# Low-temperature saturation of a field-emission contact

## Statement

A metal contacts a degenerate n-type semiconductor, and electrons cross the barrier by tunnelling. The normal energy $E$, which belongs to motion perpendicular to the interface, is counted from the Fermi level. The conduction band edge in the neutral semiconductor lies at $E=-\xi$, with $\xi>0$. The transmission probability has the logarithmic slope

$$c=\left.\frac{d\ln P}{dE}\right|_{E=0}>0 .$$

The contact resistivity is $\rho_c=(dJ/dV)^{-1}$ at $V=0$, and $k$ is Boltzmann's constant. Write $x=\pi c kT$.

**Deep band edge.** For $0<ckT<1$ and $c\xi\to\infty$,

$$\frac{\rho_c(T)}{\rho_c(0)}=\frac{\sin x}{x},\qquad 1-\frac{\rho_c(T)}{\rho_c(0)}=\frac{(\pi ckT)^2}{6}+O(T^4).\tag{1}$$

**Band edge at finite depth.** For finite $\xi$ the fractional drop near zero temperature is

$$1-\frac{\rho_c(T)}{\rho_c(0)}=\frac{(\pi ckT)^2}{6\,(1-e^{-c\xi})}+O(T^4).\tag{2}$$

In both cases the resistivity reaches its zero-temperature value with zero slope in $T$.

## Premises

1. The semiconductor has $g$ equivalent valleys with isotropic parabolic mass $m$. The transverse wavevector is conserved, and $P$ depends on the normal energy alone.
2. Each side of the contact has a Fermi distribution, $f(E)=1/(1+e^{E/kT})$ at zero bias.
3. The transmission is log-linear: $P(E)=P_F\,e^{cE}$ for $E\ge-\xi$.
4. The quantities $P_F$, $c$ and $\xi$ are held fixed as $T$ changes. The result therefore describes the thermal smearing of the Fermi distributions.

## Proof

**Step 1: the conductance as one integral.** A forward bias $V$ raises the electron levels of the semiconductor by $qV$ relative to the metal, where $q>0$ is the elementary charge. Count $J$ as positive from metal to semiconductor. The normal motion supplies a flux $dE/(2\pi\hbar)$ per transverse state. Including spin, there are $g\,m\,dE_t/(\pi\hbar^2)$ transverse states per area in the transverse energy interval $dE_t$. Hence

$$J=\frac{q\,g\,m}{2\pi^2\hbar^3}\int dE\,P(E)\int_0^\infty dE_t\,\bigl[f(E+E_t-qV)-f(E+E_t)\bigr].$$

The bracket vanishes at $V=0$. A dependence of $P$ or of the lower limit on $V$ therefore contributes nothing to the first derivative there. What remains is the derivative of the bracket, $-q f'(E+E_t)$, and

$$\int_0^\infty\bigl[-f'(E+E_t)\bigr]dE_t=f(E).$$

The conductance per area is thus

$$\frac1{\rho_c}=\frac{q^2 g\,m}{2\pi^2\hbar^3}\,P_F\,I(T),\qquad I(T)=\int_{-\xi}^{\infty}e^{cE}f(E)\,dE.\tag{3}$$

At large $E$ the integrand behaves as $e^{-(1/kT-c)E}$, so the integral converges for $ckT<1$. The prefactor does not depend on $T$, which gives $\rho_c(T)/\rho_c(0)=I(0)/I(T)$.

**Step 2: zero temperature.** Here $f$ is a step that ends at $E=0$, so

$$I(0)=\int_{-\xi}^{0}e^{cE}dE=\frac{1-e^{-c\xi}}{c}.\tag{4}$$

**Step 3: the integral over the whole energy line.** Put $u=E/kT$ and $a=ckT$, and define

$$K=\int_{-\infty}^{\infty}\frac{e^{au}}{1+e^u}\,du,\qquad 0<a<1.$$

Integrate the same function around the rectangle with corners $\pm R$ and $\pm R+2\pi i$. On the right side its modulus is at most $e^{aR}/(e^R-1)$, and on the left side at most $e^{-aR}/(1-e^{-R})$. Both bounds vanish as $R\to\infty$. On the upper side the function is $e^{2\pi i a}$ times its value on the real axis, and the path runs backwards. The enclosed pole at $u=i\pi$ has residue $e^{i\pi a}/e^{i\pi}=-e^{i\pi a}$. The residue theorem gives

$$K\,(1-e^{2\pi i a})=-2\pi i\,e^{i\pi a}.$$

Division by $e^{i\pi a}$ turns the bracket into $-2i\sin\pi a$, and therefore

$$K=\frac{\pi}{\sin\pi a},\qquad \int_{-\infty}^{\infty}e^{cE}f(E)\,dE=\frac{\pi kT}{\sin(\pi ckT)}.\tag{5}$$

**Step 4: removing the states below the band edge.** Write $f=1-(1-f)$ below the edge:

$$\int_{-\infty}^{-\xi}e^{cE}f\,dE=\frac{e^{-c\xi}}{c}-r,\qquad r=\int_{-\infty}^{-\xi}e^{cE}(1-f)\,dE.$$

Since $0<1-f(E)<e^{E/kT}$,

$$0<r<\frac{kT}{1+ckT}\,e^{-c\xi-\xi/kT}.\tag{6}$$

Subtracting this part from (5) and dividing by (4) gives

$$\frac{\rho_c(0)}{\rho_c(T)}=1+\frac{x/\sin x-1}{1-e^{-c\xi}}+\frac{c\,r}{1-e^{-c\xi}}.\tag{7}$$

**Step 5: the two results.** As $c\xi\to\infty$ at fixed $c$ and $T$, both $e^{-c\xi}$ and $r$ vanish. Equation (7) becomes $\rho_c(0)/\rho_c(T)=x/\sin x$, whose reciprocal is the first part of (1). The series $\sin x/x=1-x^2/6+x^4/120-\dots$ gives the second part.

For finite $\xi$, bound (6) contains $e^{-\xi/kT}$, which vanishes faster than any power of $T$ as $T\to0$. With $x/\sin x-1=x^2/6+O(x^4)$, equation (7) reads

$$\frac{\rho_c(0)}{\rho_c(T)}=1+\frac{x^2}{6(1-e^{-c\xi})}+O(T^4).$$

Its reciprocal is (2). Both drops start with $T^2$, so $d\rho_c/dT\to0$ as $T\to0$. $\blacksquare$

## Slope for a depletion barrier

The slope $c$ follows from the barrier shape. Take a uniform density $N$ of ionised donors, an abrupt depletion layer, no image-force lowering, and the mass $m$ inside the barrier. Let $\varepsilon_s$ be the absolute permittivity and $\phi_B$ the barrier height above the Fermi level, as an energy. The band bending is $E_b=\phi_B+\xi$. Measured from the neutral band edge, the barrier is

$$U(s)=E_b\left(1-\frac sW\right)^2,\qquad W=\sqrt{\frac{2\varepsilon_sE_b}{q^2N}},$$

where $s$ is the distance from the metal. Let $\eta=E+\xi$ and $z=\eta/E_b$. The Wentzel–Kramers–Brillouin (WKB) form $P=e^{-S}$, with the substitution $y=1-s/W$, gives

$$S=\frac2\hbar\int\sqrt{2m(U-\eta)}\,ds=\frac{2E_b}{E_{00}}\int_{\sqrt z}^{1}\sqrt{y^2-z}\,dy,\qquad E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon_s}} .$$

The integrand vanishes at the lower limit, so differentiation acts on the integrand alone:

$$-\frac{dS}{d\eta}=\frac1{E_{00}}\int_{\sqrt z}^1\frac{dy}{\sqrt{y^2-z}}=\frac{1}{E_{00}}\,\operatorname{arcosh}\frac1{\sqrt z}.$$

At the Fermi level $\eta=\xi$ and $1/z=1+\phi_B/\xi$. Because $\operatorname{arcosh}\sqrt{1+w}=\operatorname{arsinh}\sqrt w$ for $w>0$,

$$c=\frac{1}{E_{00}}\operatorname{arsinh}\sqrt{\frac{\phi_B}{\xi}}.\tag{8}$$

Premise 3 then replaces $\ln P$ by its tangent at the Fermi level.

## Illustration: a model of TiSi₂ on Si:P at 4 K

The model has an assumed donor density of 2 × 10²⁰ cm⁻³, with every donor ionised and the electron density equal to $N$. Further assumed parameters are $\phi_B$ = 0.6 eV, $m$ = 0.3 electron masses and $g$ = 6 valleys. The relative permittivity is 11.7, a compiled value for silicon at 300 K (Ioffe Institute), assumed to hold at 4 K.

Filling $g$ spherical valleys up to the Fermi wavevector $k_F$ gives $N=g k_F^3/(3\pi^2)$, so

$$\xi=\frac{\hbar^2}{2m}\left(\frac{3\pi^2N}{g}\right)^{2/3}.$$

The formulas yield:

| Quantity | Value |
|---|---|
| $\xi$ | 126 meV |
| $E_{00}$ | 140 meV |
| $c$, from (8) | 10.9 eV⁻¹ |
| $kT$ | 0.345 meV |
| $ckT$ | 0.00374 |
| $e^{-c\xi}$ | 0.255 |

The condition $ckT<1$ is met. The value of $e^{-c\xi}$ calls for the finite-depth result (2), which multiplies the deep-edge drop by $1/(1-e^{-c\xi})$ = 1.34. The deep-edge expression $(\pi ckT)^2/6$ is 2.31 × 10⁻⁵, and the fractional drop of the model contact is

$$1-\frac{\rho_c(T)}{\rho_c(0)}\approx\frac{(\pi ckT)^2}{6(1-e^{-c\xi})},$$

with the value **3.10 × 10⁻⁵**. At 4 K the model's contact resistivity thus lies below its zero-temperature value by 31.0 parts per million.

Step 5 is illustrated by the plot of $\rho_c(T)/\rho_c(0)$ against temperature for the model contact, with $c$ = 10.9 eV⁻¹ and $\xi$ = 126 meV held fixed and the exponentially small term in $r$ left out of (7). All curves start with zero slope, and the finite band edge makes the resistivity fall faster than in the deep-edge limit. The $T^2$ law (2) follows the finite-depth curve at low temperature and drops below it as $T$ rises.

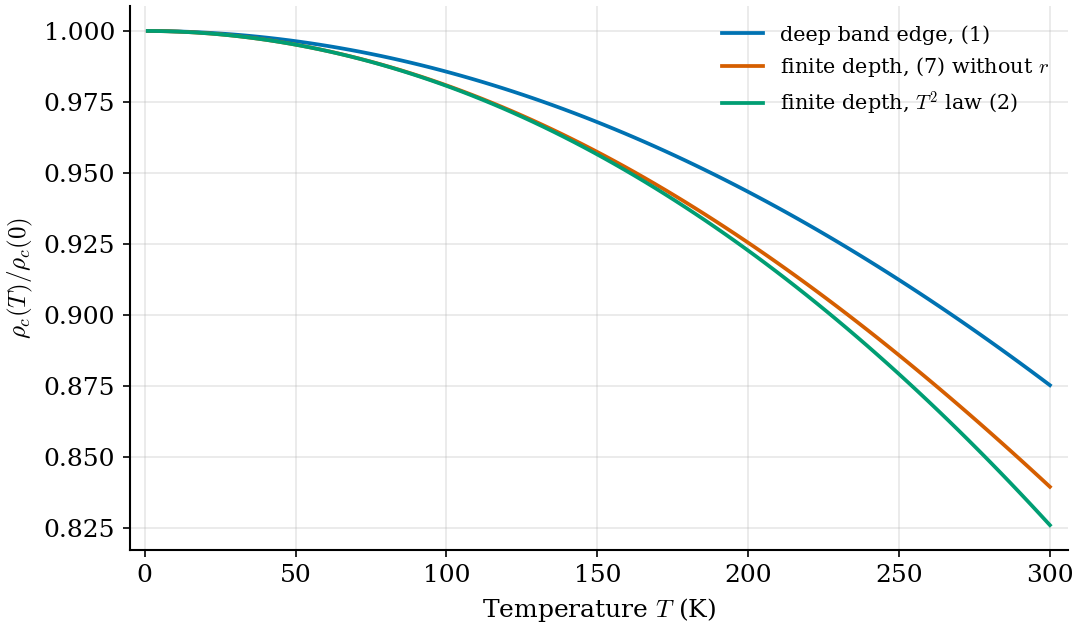

